\section*{Abel inversion of a line-of-sight projection}

\subsection*{Premises and claim}

\textbf{Student.} A ray that crosses a gas jet reports one number, the density summed along its whole path. How can such sums determine the density at a point?

\textbf{Lecturer.} They do so under three premises. First, in a plane perpendicular to the jet, with Cartesian coordinates $x$ and $y$ centred on its axis, the density $f$ is a function of the radius $r=\sqrt{x^2+y^2}$ alone. Second, the rays are straight lines in that plane, parallel to the $x$ axis, and the ray at offset $y$ reports the integral $F(y)$ of $f$ along its length. We call $F$ the projection of $f$. Third, $f$ vanishes for $r>R$ and is continuously differentiable on $0\le r\le R$, with one-sided derivatives at the ends.

A prime denotes the derivative of a function with respect to its argument. I write $f(R)$ for the limit from inside, which need not be zero. Being continuous on a closed interval, $f$ and $f'$ are bounded, say $|f|\le M$ and $|f'|\le M_1$. From these premises I shall prove that
\begin{equation}
F(y)=2\int_y^R\frac{f(r)\,r\,dr}{\sqrt{r^2-y^2}},\qquad 0\le y<R,
\label{eq:abel}
\end{equation}
that $F(R)=0$, and that
\begin{equation}
f(r)=-\frac{1}{\pi}\int_r^R\frac{F'(y)\,dy}{\sqrt{y^2-r^2}},\qquad 0\le r<R.
\label{eq:inverse}
\end{equation}
Equation~\eqref{eq:abel} is the Abel transform and Eq.~\eqref{eq:inverse} is its inversion.

\subsection*{The projection}

\textbf{Student.} Every piece of the ray counts equally in the sum. Why does Eq.~\eqref{eq:abel} contain a weight with a square root?

\textbf{Lecturer.} The weight comes from using $r$ instead of $x$ to label points on the ray. The ray at offset $y$ lies inside the circle of radius $R$ for $|x|\le X(y)$, where $X(y)=\sqrt{R^2-y^2}$. The density is even in $x$, so
\begin{equation}
F(y)=2\int_0^{X(y)} f\Bigl(\sqrt{x^2+y^2}\Bigr)\,dx .
\label{eq:chord}
\end{equation}
This expression is even in $y$, so it suffices to consider $y\ge0$. On the half chord $x\ge0$ the radius rises monotonically from $y$ to $R$. From $x=\sqrt{r^2-y^2}$ at fixed $y$ we get $dx=r\,dr/\sqrt{r^2-y^2}$, which turns Eq.~\eqref{eq:chord} into Eq.~\eqref{eq:abel}. The factor 2 counts the two halves of the chord, and $F$ has the dimension of $f$ times a length.

\textbf{Student.} But now the weight is infinite at $r=y$. Is the integral even defined?

\textbf{Lecturer.} The weight is positive and has the antiderivative $\sqrt{r^2-y^2}$, which is finite there. Therefore
\begin{equation}
|F(y)|\le 2M\int_y^R\frac{r\,dr}{\sqrt{r^2-y^2}}=2M\sqrt{R^2-y^2}.
\label{eq:bound}
\end{equation}
The integral converges absolutely. The same bound shows that $F(y)$ tends to zero as $y$ approaches $R$. Thus $F(R)=0$ follows from the boundedness of $f$, whether or not $f(R)$ vanishes.

\subsection*{Why the same kernel appears twice}

\textbf{Student.} Your inverse contains the same kind of square root as the projection. Why should repeating an operation undo it?

\textbf{Lecturer.} The Laplace transform gives the reason. Put $u=R^2-y^2$ and $v=R^2-r^2$. Define $\varphi(v)=f(\sqrt{R^2-v})$ for $0\le v\le R^2$, and $\varphi(v)=0$ for larger $v$. Since $dv=-2r\,dr$ and $r^2-y^2=u-v$, Eq.~\eqref{eq:abel} becomes
\begin{equation}
F(y)=(K\varphi)(u),\qquad
(K\varphi)(u)=\int_0^u\frac{\varphi(v)\,dv}{\sqrt{u-v}} .
\label{eq:convolution}
\end{equation}
The second formula defines the operator $K$ for all $u\ge0$ as convolution with $u^{-1/2}$. Take the Laplace transform to be $\mathcal{L}[g](p)=\int_0^\infty e^{-pu}g(u)\,du$ with $p>0$. The substitution $u=t^2/p$ and the Gaussian integral $\int_0^\infty e^{-t^2}dt=\sqrt{\pi}/2$ give
\begin{equation}
\mathcal{L}\bigl[u^{-1/2}\bigr]=\frac{2}{\sqrt p}\int_0^\infty e^{-t^2}\,dt=\sqrt{\frac{\pi}{p}} .
\label{eq:laplacekernel}
\end{equation}
This transform and that of $\varphi$ converge absolutely, so the convolution theorem applies, and it applies again to the result:
\begin{equation}
\mathcal{L}[K\varphi]=\sqrt{\frac{\pi}{p}}\;\mathcal{L}[\varphi],\qquad
\mathcal{L}[K^2\varphi]=\frac{\pi}{p}\,\mathcal{L}[\varphi].
\label{eq:twice}
\end{equation}
Division of a transform by $p$ corresponds to integration from $0$ to $u$. Two applications of $K$ therefore have the same transform as $\pi$ times one ordinary integration. To undo one $K$, we should apply a second one, differentiate, and divide by $\pi$.

\textbf{Student.} That is a statement about transforms. Can you show it point by point in the original variables?

\textbf{Lecturer.} It rests on one integral. For $0\le r<s$ define
\begin{equation}
J(r,s)=\int_r^s\frac{y\,dy}{\sqrt{(y^2-r^2)(s^2-y^2)}} .
\label{eq:Jdef}
\end{equation}
Substitute $y^2=r^2+(s^2-r^2)\sin^2\theta$, with $\theta$ running from $0$ to $\pi/2$. Then $y^2-r^2=(s^2-r^2)\sin^2\theta$ and $s^2-y^2=(s^2-r^2)\cos^2\theta$, so the denominator is $(s^2-r^2)\sin\theta\cos\theta$. The numerator $y\,dy$ is this same expression times $d\theta$. Hence
\begin{equation}
J(r,s)=\int_0^{\pi/2}d\theta=\frac{\pi}{2},
\label{eq:J}
\end{equation}
independently of both limits. Now form the second transform,
\begin{equation}
G(r)=\int_r^R\frac{F(y)\,y\,dy}{\sqrt{y^2-r^2}},
\label{eq:Gdef}
\end{equation}
which is one half of $K^2\varphi$ at $u=R^2-r^2$. Insert Eq.~\eqref{eq:abel}, calling its integration variable $s$. The double integral covers the triangle $r<y<s<R$. If we integrate over $y$ first, at fixed $s$, the inner integral is $J(r,s)$, and
\begin{equation}
G(r)=2\int_r^R f(s)\,s\,J(r,s)\,ds=\pi\int_r^R f(s)\,s\,ds .
\label{eq:G}
\end{equation}

\textbf{Student.} You have exchanged two integrations although the integrand is singular along two sides of the triangle. What allows that?

\textbf{Lecturer.} Fubini's theorem allows it if the integral of the absolute value is finite. For a non-negative integrand, Tonelli's theorem lets us test this in either order. The kernel is positive, so taking the absolute value replaces $f$ by $|f|$ and changes nothing else. By Eq.~\eqref{eq:J} the result is $\pi\int_r^R|f(s)|\,s\,ds$, which is at most $\pi M(R^2-r^2)/2$. The exchange is justified.

Because $f$ is continuous, the fundamental theorem of calculus applied to Eq.~\eqref{eq:G} gives $G'(r)=-\pi r f(r)$, that is,
\begin{equation}
f(r)=-\frac{1}{\pi r}\,\frac{d}{dr}\int_r^R\frac{F(y)\,y\,dy}{\sqrt{y^2-r^2}},\qquad 0<r<R.
\label{eq:firstinverse}
\end{equation}
Setting $r=0$ in Eqs.~\eqref{eq:Gdef} and~\eqref{eq:G}, and using the evenness of $F$, also gives a sum rule:
\begin{equation}
\int_{-R}^{R}F(y)\,dy=2\pi\int_0^R f(r)\,r\,dr .
\label{eq:sum}
\end{equation}
The area under the projection equals the amount of gas per unit length of the jet.

\subsection*{Moving the derivative inside}

\textbf{Student.} Equation~\eqref{eq:firstinverse} is not what you promised, and it divides by zero on the axis. If I differentiate under the integral sign, I get an infinite boundary term and a factor $(y^2-r^2)^{-3/2}$ that cannot be integrated. How do you reach Eq.~\eqref{eq:inverse}?

\textbf{Lecturer.} Differentiate before the second integration, and use the chord form~\eqref{eq:chord}, which has no singular weight. For $0<y<R$ its integrand and the $y$ derivative of that integrand are continuous, and the upper limit has the derivative $X'(y)=-y/X(y)$. These are the conditions of Leibniz's rule. With $s=\sqrt{x^2+y^2}$ we have $\partial s/\partial y=y/s$, and $s=R$ at the upper limit, so
\begin{equation}
F'(y)=-\frac{2y\,f(R)}{X(y)}+2\int_0^{X(y)}f'(s)\,\frac{y}{s}\,dx .
\label{eq:leibniz}
\end{equation}
Changing the variable by $dx=s\,ds/\sqrt{s^2-y^2}$ gives
\begin{equation}
F'(y)=-\frac{2y\,f(R)}{\sqrt{R^2-y^2}}+2y\int_y^R\frac{f'(s)\,ds}{\sqrt{s^2-y^2}} .
\label{eq:Fprime}
\end{equation}
The first term comes from the shortening of the chord, and the second from the change of density along it. The existence of $F'$ on $0<y<R$ is thus a consequence of the premises.

Divide Eq.~\eqref{eq:Fprime} by $\sqrt{y^2-r^2}$ and integrate over $y$ from $r$ to $R$. The first term is a multiple of $J(r,R)$. The second is a double integral over the same triangle as before, and the integral of its absolute value is at most $\pi M_1(R-r)$, so we may again integrate over $y$ first:
\begin{equation}
\begin{aligned}
\int_r^R\frac{F'(y)\,dy}{\sqrt{y^2-r^2}}
&=-2f(R)\,J(r,R)+2\int_r^R f'(s)\,J(r,s)\,ds\\
&=-\pi f(R)+\pi\bigl[f(R)-f(r)\bigr]\\
&=-\pi f(r).
\end{aligned}
\label{eq:proof}
\end{equation}
Division by $-\pi$ yields Eq.~\eqref{eq:inverse}. We never divided by $r$, and Eq.~\eqref{eq:J} holds at $r=0$, so the result includes the axis.

Two consequences follow. Profiles that satisfy the premises and have the same projection are identical, because Eq.~\eqref{eq:inverse} computes both from the same $F$. Also, the density at radius $r$ is fixed by the rays with offsets $y\ge r$, because no others enter the integral.

\subsection*{The edge}

\textbf{Student.} As $r$ approaches $R$, the interval in Eq.~\eqref{eq:inverse} shrinks to nothing. Does that not force $f(R)=0$, although you allowed a jump?

\textbf{Lecturer.} It does not, because the first term of Eq.~\eqref{eq:Fprime} diverges at the edge when there is a jump. Take a uniform cylinder, $f=f_0$ for $r\le R$. Its projection is $f_0$ times the chord length:
\begin{equation}
F(y)=2f_0\sqrt{R^2-y^2},\qquad F'(y)=-\frac{2f_0\,y}{\sqrt{R^2-y^2}} .
\label{eq:cylinder}
\end{equation}
Equation~\eqref{eq:inverse} returns $(2f_0/\pi)J(r,R)=f_0$ for every $r<R$, however short the interval. The value at the edge is recovered as the limit from inside.

\textbf{Student.} Then suppose I add a constant $C$ to $F$ on $0\le y<R$. The derivative is unchanged, so your formula returns the same density for different data. What happened to uniqueness?

\textbf{Lecturer.} Your new data tend to $C$ at the edge, so by Eq.~\eqref{eq:bound} they are not the projection of any bounded profile unless $C=0$. This is the role of the condition $F(R)=0$. A constant is the projection of the unbounded profile $C/(\pi\sqrt{R^2-r^2})$, since
\begin{equation}
2\int_y^R\frac{C}{\pi\sqrt{R^2-r^2}}\,\frac{r\,dr}{\sqrt{r^2-y^2}}=\frac{2C}{\pi}\,J(y,R)=C .
\label{eq:constant}
\end{equation}
Enlarge the class of profiles to sums of this one and one that satisfies the third premise. The limit of the projection from inside is then $F(R)=C$, and linearity gives
\begin{equation}
f(r)=\frac{F(R)}{\pi\sqrt{R^2-r^2}}-\frac{1}{\pi}\int_r^R\frac{F'(y)\,dy}{\sqrt{y^2-r^2}} .
\label{eq:general}
\end{equation}
Different data again give different profiles, and Eq.~\eqref{eq:inverse} is the case $F(R)=0$.

\subsection*{The Gaussian}

\textbf{Student.} I want to use a Gaussian profile, but it has no edge at all. Does it not violate your third premise?

\textbf{Lecturer.} It does, so for $R=\infty$ we replace that premise. Let $f$ be continuously differentiable for $r\ge0$, and let $|f|$ and $|f'|$ each be bounded by a constant times $(1+r/a)^{-3}$ for some length $a$. Since $r\ge|x|$, the integrand of Eq.~\eqref{eq:chord} and its $y$ derivative are then bounded by integrable functions of $x$ that do not depend on $y$. By dominated convergence, $F$ tends to zero at infinity and may be differentiated under the integral sign for $y>0$. This gives Eq.~\eqref{eq:Fprime} without its edge term. The integrals of $|f'(s)|$ and of $s|f(s)|$ are finite, which justifies both exchanges of order, and $f$ vanishes at infinity. Equations~\eqref{eq:abel}, \eqref{eq:inverse} and~\eqref{eq:sum} therefore hold with $R=\infty$.

The Gaussian $f(r)=A\,e^{-r^2/w^2}$, with $w>0$, meets these conditions. Because $r^2=x^2+y^2$, it factorises along the ray:
\begin{equation}
F(y)=A\,e^{-y^2/w^2}\int_{-\infty}^{\infty}e^{-x^2/w^2}\,dx=A\,w\sqrt{\pi}\;e^{-y^2/w^2}.
\label{eq:gauss}
\end{equation}
Profile and projection fall to $1/e$ of their peaks at the same distance $w$. If instead the Gaussian is cut off at a finite $R$, the integral over $x$ stops at $\pm X(y)$, and
\begin{equation}
F(y)=A\,w\sqrt{\pi}\;e^{-y^2/w^2}\operatorname{erf}\Bigl(\frac{\sqrt{R^2-y^2}}{w}\Bigr),
\label{eq:cut}
\end{equation}
where $\operatorname{erf}z=(2/\sqrt{\pi})\int_0^z e^{-t^2}dt$. This projection vanishes at $y=R$, as Eq.~\eqref{eq:bound} requires.

\textbf{Student.} Does the inversion really give the uncut Gaussian back? And what do I lose if my detector ends at a finite offset $L$?

\textbf{Lecturer.} One calculation answers both questions. Let $f_L(r)$ be the right side of Eq.~\eqref{eq:inverse} with upper limit $L>r$. From Eq.~\eqref{eq:gauss}, $F'(y)=-(2\sqrt{\pi}\,A/w)\,y\,e^{-y^2/w^2}$. Substitute $t=\sqrt{y^2-r^2}$, for which $y\,dy/\sqrt{y^2-r^2}=dt$ and $y^2=r^2+t^2$:
\begin{equation}
\begin{aligned}
f_L(r)&=\frac{2A}{\sqrt{\pi}\,w}\,e^{-r^2/w^2}\int_0^{\sqrt{L^2-r^2}}e^{-t^2/w^2}\,dt\\
&=A\,e^{-r^2/w^2}\operatorname{erf}\Bigl(\frac{\sqrt{L^2-r^2}}{w}\Bigr).
\end{aligned}
\label{eq:window}
\end{equation}
As $L\to\infty$ the error function tends to 1, and the Gaussian returns. For finite $L$ the recovered fraction $f_L/f$ is that error function. It is less than 1, and it decreases as $r$ moves outward toward $L$.

\textbf{Student.} If the shape survives projection, why not skip the integral and divide $F$ by an effective path length $\sqrt{\pi}\,w$?

\textbf{Lecturer.} That division works for the Gaussian because it factorises. For a counterexample take the hollow profile $f(r)=B\,(r^2/w^2)\,e^{-r^2/w^2}$. With $\int_{-\infty}^{\infty}x^2e^{-x^2/w^2}dx=\sqrt{\pi}\,w^3/2$, its projection is
\begin{equation}
\begin{aligned}
F(y)&=\frac{B}{w^2}\,e^{-y^2/w^2}\int_{-\infty}^{\infty}(x^2+y^2)\,e^{-x^2/w^2}\,dx\\
&=B\,w\sqrt{\pi}\,\Bigl(\frac12+\frac{y^2}{w^2}\Bigr)e^{-y^2/w^2}.
\end{aligned}
\label{eq:hollow}
\end{equation}
The density vanishes on the axis, but the central ray reports $Bw\sqrt{\pi}/2$, because it crosses the surrounding ring twice. No division by a finite length turns this $F$ into this $f$.

\textbf{Student.} The inversion differentiates the data. Does a small error in $F$ at least give a small error in $f$?

\textbf{Lecturer.} That depends on the width of the error. Add to $F$ a bump of height $\varepsilon$ and width $b$. By linearity and the Gaussian pair,
\begin{equation}
\delta F(y)=\varepsilon\,e^{-y^2/b^2}
\quad\Longrightarrow\quad
\delta f(r)=\frac{\varepsilon}{\sqrt{\pi}\,b}\,e^{-r^2/b^2}.
\label{eq:error}
\end{equation}
At fixed $\varepsilon$ the error on the axis grows without limit as $b\to0$. A bound on the size of $\delta F$ therefore gives no bound on $\delta f$, even though the inverse is unique. For a Gaussian jet, dividing by $A=F(0)/(\sqrt{\pi}\,w)$ gives
\begin{equation}
\frac{\delta f(0)}{f(0)}=\frac{w}{b}\,\frac{\varepsilon}{F(0)} .
\label{eq:gain}
\end{equation}

\subsection*{A laminar jet of carbon dioxide}

\textbf{Student.} A detector records light intensity. How do I get from that to a density in kilograms per cubic metre?

\textbf{Lecturer.} Take a model gas inlet of a wafer-processing tool, where a laminar jet of CO$_2$ leaves a round nozzle and enters air. We assume a steady, axially symmetric ideal-gas mixture at uniform temperature $T=300$~K and pressure $P=100$~kPa, with $R=\infty$. Let $f$ be the molar concentration of CO$_2$, taken as zero in the surrounding air. With $N_A$ the Avogadro constant and $k_B$ the Boltzmann constant, the total concentration is $c_0=P/(N_Ak_BT)=40.1$~mol/m$^3$.

In the model, monochromatic light crosses the jet without refraction, scattering or emission, and the air is transparent. The CO$_2$ absorbs with an assumed constant molar cross-section $\kappa=5$~m$^2$/mol. The Beer--Lambert law then relates the transmitted intensity $I$ to the incident intensity $I_0$ through the optical depth
\begin{equation}
\tau(y)=-\ln\frac{I(y)}{I_0}=\kappa F(y).
\label{eq:beer}
\end{equation}
As made-up readings in one cross-section, take $\tau(y)=\tau_0\,e^{-y^2/w^2}$ with $\tau_0=0.5$ and $w=2$~mm. The central ray transmits the fraction 0.607 of the light, and $F(0)=\tau_0/\kappa=0.100$~mol/m$^2$. By Eq.~\eqref{eq:gauss} and the uniqueness of the inverse,
\begin{equation}
f(r)=A\,e^{-r^2/w^2},\qquad
A=\frac{\tau_0}{\sqrt{\pi}\,\kappa w}=28.2\ \mathrm{mol/m^3}.
\label{eq:jet}
\end{equation}
The mole fraction of CO$_2$ is $\chi=f/c_0$. Its largest value, 0.704 on the axis, is below 1, so the readings are compatible with the assumed mixture.

At fixed $c_0$, each CO$_2$ molecule replaces one molecule of air. With the mass $m_c=44$~amu for CO$_2$ and an assumed mean molecular mass $m_a=29$~amu for air, the mass density is
\begin{equation}
\rho(r)=N_A\bigl[m_a c_0+(m_c-m_a)\,f(r)\bigr].
\label{eq:rho}
\end{equation}
Far from the axis it tends to $1.16$~kg/m$^3$. The table gives the model's profile, and its last column is the fraction of $f$ recovered according to Eq.~\eqref{eq:window} by a detector that ends at $L=4$~mm.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ (mm) & $f$ (mol/m$^3$) & $\chi$ & $\rho$ (kg/m$^3$) & $f_L/f$\\
\hline
0 & 28.2 & 0.704 & 1.59 & 0.995\\
1 & 22.0 & 0.548 & 1.49 & 0.994\\
2 & 10.4 & 0.259 & 1.32 & 0.986\\
3 & 2.97 & 0.074 & 1.21 & 0.939\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Does this profile account for all the gas the rays saw? And which harms the value on the axis more, the finite detector or a narrow bump in the readings?

\textbf{Lecturer.} The area under the projection is $\sqrt{\pi}\,wF(0)$, and the integral of the profile over the cross-section is $\pi w^2A$. They are equal, as Eq.~\eqref{eq:sum} demands, and multiplication by $N_Am_c$ gives $0.0156$~g of CO$_2$ per metre of jet. Ending the detector at $L$ lowers the recovered concentration on the axis by 0.468\,\%. A central bump whose height is 1\,\% of $F(0)$ and whose width is $b=0.2$~mm raises it by 10\,\%, according to Eq.~\eqref{eq:gain}. For these values the bump causes the larger error, and it shifts the inferred mass density on the axis from $1.59$ to $1.63$~kg/m$^3$.

A narrow peak of 10\,\% on the axis is all that the bump leaves in the ratio of recovered to true concentration, plotted against $r$ for $w=2$~mm, $b=0.2$~mm and a bump height of 1\,\% of $F(0)$. The other curve, $f_L/f$ for a detector that ends at $L=4$~mm, stays close to 1 in the core but falls to 0.939 at $r=3$~mm and to zero at $r=L$. The bump thus spoils the centre of the profile, and the finite detector its outskirts.

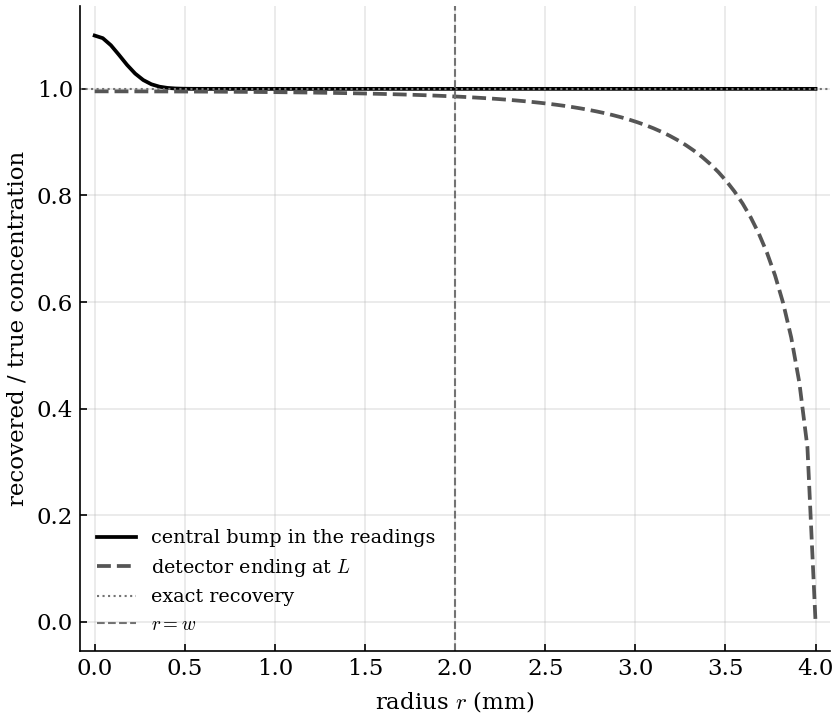

